# Which charge made which feature?

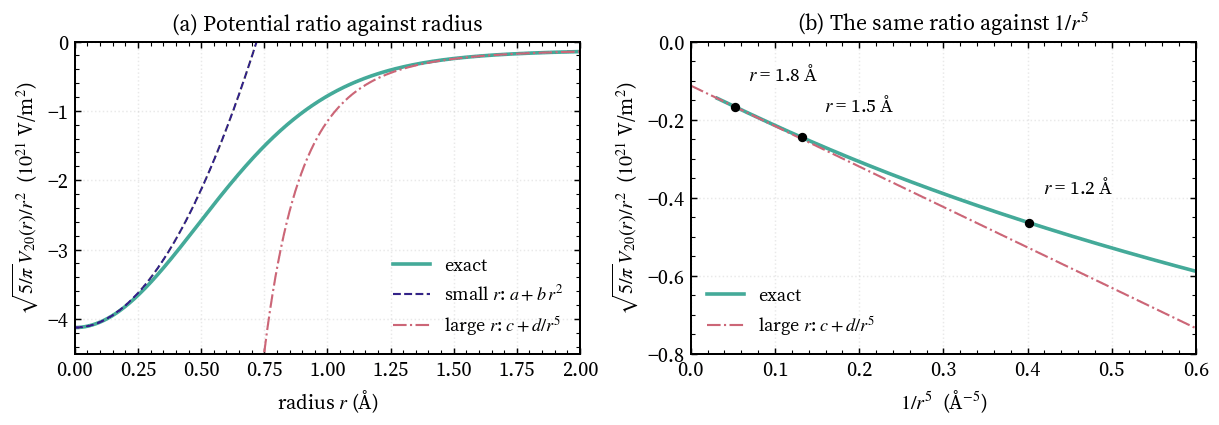

A model crystal with a prescribed charge density has one $p_z$ electron around each nucleus of one kind. All other charges are spherical clouds. $V_{20}$ is the part of the electrostatic potential around such a nucleus that varies with angle as $3\cos^2\theta-1$. As $r\to0$, the plotted ratio becomes the electric field gradient at the nucleus, $V_{zz}$.

**Task.** Match each feature to its source.

Features:
1. the height of the teal curve at $r=0$ in (a)
2. the height at which the salmon line meets the left edge of (b)
3. the slope of the salmon line in (b)

Sources:
- **P:** the nucleus's own $p_z$ electron
- **Q:** all the other sites
- **R:** both together

Then estimate $\langle r^{-3}\rangle$ for the electron.

**Reasoning.** Distant charges have no source near this nucleus, so their share of $V_{20}$ grows as $r^2$. Divided by $r^2$, it is a constant. Outside its own cloud, the $p_z$ electron acts as a quadrupole: its share falls as $r^{-3}$, and the ratio as $r^{-5}$. On the axis of (b) that is a straight line through zero, which the constant shifts downwards. The slope is therefore P and the edge value Q. The teal curve leaves the line towards the right because there $r$ lies within the cloud.

At $r=0$ the ratio contains everything, so feature 1 is R.

Now read features 1 and 2 and subtract the second from the first. The constant from the other sites drops out, leaving the electron's own field gradient: about $-4.0\times10^{21}$ V/m², or $-40$ V/Å². For one $p_z$ electron,

$$V_{zz}=-\frac45\,\frac{e}{4\pi\varepsilon_0}\,\langle r^{-3}\rangle,\qquad \frac{e}{4\pi\varepsilon_0}=14.4\ \text{V Å},$$

so

$$\langle r^{-3}\rangle\approx\frac{40}{0.8\times14.4}\approx3.5\ \text{Å}^{-3}.$$

Two edge readings of the potential have given an average over the electron's density, which is drawn in neither panel.

**Answer:** 1R, 2Q, 3P; $\langle r^{-3}\rangle\approx3.5$ Å⁻³.